# Retention criterion for a droplet on a spinning wafer

## Result

A droplet pinned on a wafer that spins at constant angular speed $\omega$ satisfies

$$\rho V\omega^2 r\;\le\;\gamma w\,(\cos\theta_r-\cos\theta_a). \qquad (1)$$

A droplet that violates (1) cannot stay at rest on the wafer.

**Symbols**

- $\rho$, $V$, $\gamma$: density, volume and surface tension of the liquid.
- $r$: distance of the droplet's centre of mass from the rotation axis.
- $w$: footprint width transverse to the radial direction.
- $\theta_a$, $\theta_r$: advancing and receding contact angles, measured through the liquid, with $0\le\theta_r<\theta_a\le\pi$.

**Common premises**

- The wafer is flat, horizontal and uniform. It spins about a vertical axis.
- The frame rotates with the wafer. A pinned droplet is at rest in it, so the Coriolis force on it vanishes.
- The $x$ axis points radially outward through the centre of mass, $y$ is transverse and $z$ is normal to the wafer. The origin lies on the rotation axis.
- The footprint has two straight sides parallel to $x$, at $y=\pm w/2$. A front edge $x_f(y)$ closes it on the outer side and a back edge $x_b(y)<x_f(y)$ on the inner side.
- The gas exerts a uniform pressure and no shear.

## Derivation 1: balance of forces

**System.** Take the liquid together with its free surface, cut just above the contact line. Sum the $x$ components of all forces on it.

**Centrifugal force.** The force per volume along $x$ is $\rho\omega^2x$. By the definition of the centre of mass,

$$F_c=\int\rho\omega^2x\,dV=\rho V\omega^2r .$$

**Forces without an $x$ component**

- Gravity is normal to the wafer.
- Liquid at rest carries no shear stress, so the wafer pushes on the wetted base along $z$.
- A uniform gas pressure has zero resultant over a closed surface. The flat base contributes along $z$, so the free surface contributes nothing along $x$.

**Surface tension at the cut.** Let $\mathbf n$ be the outward normal of the footprint in the wafer plane. The cut surface pulls on the system along its own tangent, towards the wafer. Per length of contact line this pull is

$$\gamma(\cos\theta\,\mathbf n-\sin\theta\,\mathbf e_z).$$

Its $x$ component, summed around the footprint, is

$$F_\gamma=\gamma\oint\cos\theta\,n_x\,dl .$$

Go around anticlockwise as seen from above. Then $n_x\,dl=dy$.

- Front edge: $y$ runs from $-w/2$ to $w/2$.
- Back edge: $y$ runs from $w/2$ to $-w/2$.
- Straight sides: $dy=0$, so they contribute nothing.

Hence

$$F_\gamma=\gamma\int_{-w/2}^{w/2}\left[\cos\theta_f(y)-\cos\theta_b(y)\right]dy ,$$

where $\theta_f$ and $\theta_b$ are the local angles at the front and back edges.

**Balance.** At rest $F_c+F_\gamma=0$, so

$$\rho V\omega^2r=\gamma\int_{-w/2}^{w/2}\left[\cos\theta_b(y)-\cos\theta_f(y)\right]dy. \qquad (2)$$

**Bound.** A pinned contact line has $\theta_r\le\theta\le\theta_a$ at each point. The cosine decreases on $[0,\pi]$, so

$$\cos\theta_b\le\cos\theta_r,\qquad \cos\theta_f\ge\cos\theta_a .$$

The integrand in (2) is therefore at most $\cos\theta_r-\cos\theta_a$. Integration over the width $w$ gives (1). Equality requires $\theta_b=\theta_r$ along the back edge and $\theta_f=\theta_a$ along the front edge, except at isolated points.

**Check of sign and factor on a thin ridge.** Take a ridge uniform in $y$, with small slopes, no gravity and a uniform outward force density $f$. Let $x$ now be measured from the middle of its base:

$$h(x)=(b^2-x^2)(c+ex),\qquad c>b|e| .$$

- The pressure excess is $-\gamma h''$. Hydrostatics along $x$ gives $f=-\gamma h'''=6\gamma e$.
- The load per width is $f\int_{-b}^{b}h\,dx=6\gamma e\cdot\frac43b^3c=8\gamma b^3ce$.
- The end slopes are $h'(b)=-2b(c+be)$ and $h'(-b)=2b(c-be)$.
- With $\cos\theta\approx1-h'^2/2$, the line force per width is $\gamma(\cos\theta_b-\cos\theta_f)\approx\frac{\gamma}{2}\left[h'(b)^2-h'(-b)^2\right]=8\gamma b^3ce$.

The two agree, as (2) demands.

## Derivation 2: energy released against energy dissipated

**Onset rule.** Moving the contact line dissipates energy: $k_a$ per area newly wetted and $k_r$ per area dewetted. In the limit of zero speed no other dissipation is counted. A droplet stays pinned only if no small displacement releases more energy than it dissipates.

**Step 1: find the costs from a reference cap.** Take a spherical cap of the same liquid on the same surface, without body forces. Its base radius is $a$, its height $h$ and its volume $V_c$ is fixed:

$$V_c=\frac{\pi h}{6}(3a^2+h^2),\qquad A_{LV}=\pi(a^2+h^2),\qquad \cos\theta=\frac{a^2-h^2}{a^2+h^2}.$$

Setting $dV_c=0$ gives

$$\frac{dh}{da}=-\frac{2ah}{a^2+h^2}.$$

The free area then changes as

$$\frac{dA_{LV}}{da}=2\pi a+2\pi h\frac{dh}{da}=2\pi a\,\frac{a^2-h^2}{a^2+h^2}=2\pi a\cos\theta .$$

Let $\gamma_{SV}$ and $\gamma_{SL}$ be the energies per area of the dry and wetted solid. Define $\theta_Y$ by $\gamma\cos\theta_Y=\gamma_{SV}-\gamma_{SL}$. With wetted area $A=\pi a^2$ the surface energy is

$$E_s=\gamma A_{LV}-\gamma\cos\theta_Y\,A,\qquad \frac{dE_s}{dA}=\gamma(\cos\theta-\cos\theta_Y).$$

- Advance starts at $\theta=\theta_a$, where the energy released per wetted area equals the cost: $k_a=\gamma(\cos\theta_Y-\cos\theta_a)$.
- Recession starts at $\theta=\theta_r$, where the energy released per dewetted area equals the cost: $k_r=\gamma(\cos\theta_r-\cos\theta_Y)$.

**Step 2: shift the spinning droplet rigidly** by $\delta>0$ along $x$.

- The free area, the wetted area and the height of the centre of mass keep their values. Surface energy and gravitational energy do not change.
- The centrifugal potential energy is $U=-\frac12\rho\omega^2\int(x^2+y^2)\,dV$. Replacing $x$ by $x+\delta$ gives

$$\Delta U=-\rho V\omega^2r\,\delta-\tfrac12\rho V\omega^2\delta^2 .$$

- The front edge wets the area $\int_{-w/2}^{w/2}\delta\,dy=w\delta$. The back edge dewets an equal area. The straight sides slide along themselves and sweep no area.

The dissipated energy is

$$D=(k_a+k_r)\,w\delta=\gamma w(\cos\theta_r-\cos\theta_a)\,\delta .$$

The angle $\theta_Y$ has cancelled.

**Step 3: apply the onset rule.** Pinning requires $-\Delta U\le D$. Divide by $\delta$ and let $\delta\to0$:

$$\rho V\omega^2r\le\gamma w(\cos\theta_r-\cos\theta_a),$$

which is (1).

## Numbers for a model wafer

A droplet of 0.002 mm³ (2 nL) sits at $r=$ 70 mm on a model hydrophobic semiconductor wafer. The liquid is a model rinse liquid. All material parameters and the footprint width are assumed:

| Assumed parameter | Value |
|---|---|
| $\rho$ | 1000 kg/m³ |
| $\gamma$ | 0.07 N/m |
| $w$ | 0.18 mm |
| $\theta_a$ | 105° |
| $\theta_r$ | 85° |

The right side of (1), an upper bound on the retention force, is 4.36 × 10⁻⁶ N. Solving (1) for the speed gives the upper bound

$$\omega_{\max}=\sqrt{\frac{\gamma w(\cos\theta_r-\cos\theta_a)}{\rho Vr}} .$$

For the model this is 176 rad/s, or 28.1 revolutions per second.

Two spin rates, with $\omega=2\pi$ times the rate:

- At 20 revolutions per second the load is 2.21 × 10⁻⁶ N. This is below the bound, so (1) does not exclude pinning.
- At 30 revolutions per second the load is 4.97 × 10⁻⁶ N. This exceeds the bound, so the droplet must move. With the same $V$, $w$ and angles, (1) excludes pinning at every radius beyond 61.3 mm.

The plot below shows the upper bound on the spin rate, $\omega_{\max}/2\pi$, against $r$, with $\rho$, $V$, $\gamma$, $w$ and both contact angles fixed at their model values. Above the curve (1) excludes pinning; below it, (1) does not. The line at 30 revolutions per second meets the curve at 61.3 mm, inside the position of the model droplet, while the line at 20 revolutions per second stays below the curve over the whole range shown.

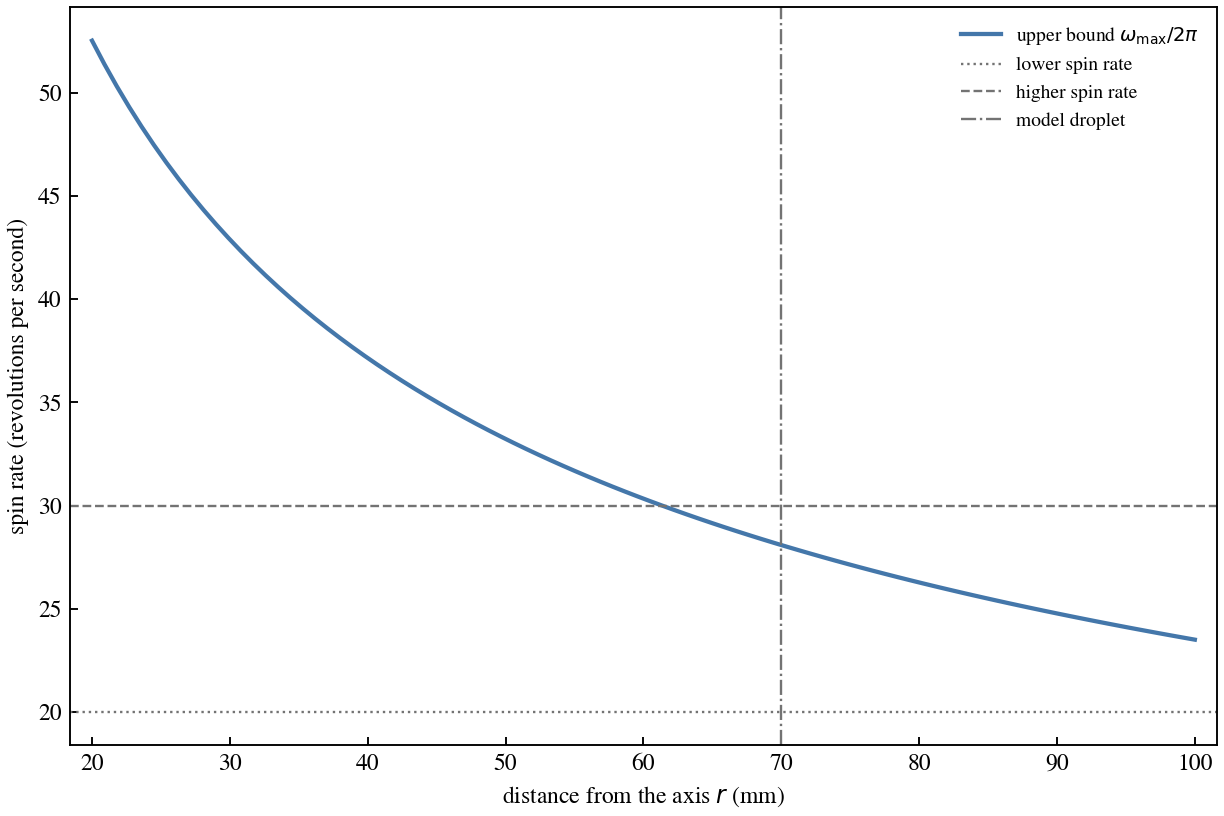

## What each route assumes

Both routes use the common premises and obtain a necessary condition.

**Derivation 1** assumes:

- static equilibrium of the liquid and its free surface;
- a local contact angle between $\theta_r$ and $\theta_a$ at each point of the front and back edges.

It uses neither the energies of the solid surfaces nor a law of dissipation.

**Derivation 2** assumes:

- uniform solid surface energies with $\theta_r\le\theta_Y\le\theta_a$, so that neither cost is negative;
- costs $k_a$ and $k_r$ that are the same for the reference cap and the spinning droplet, and independent of speed and edge direction;
- the onset rule, applied to a rigid radial shift.

It uses neither the local angles at the edges of the spinning droplet nor a balance of forces on it.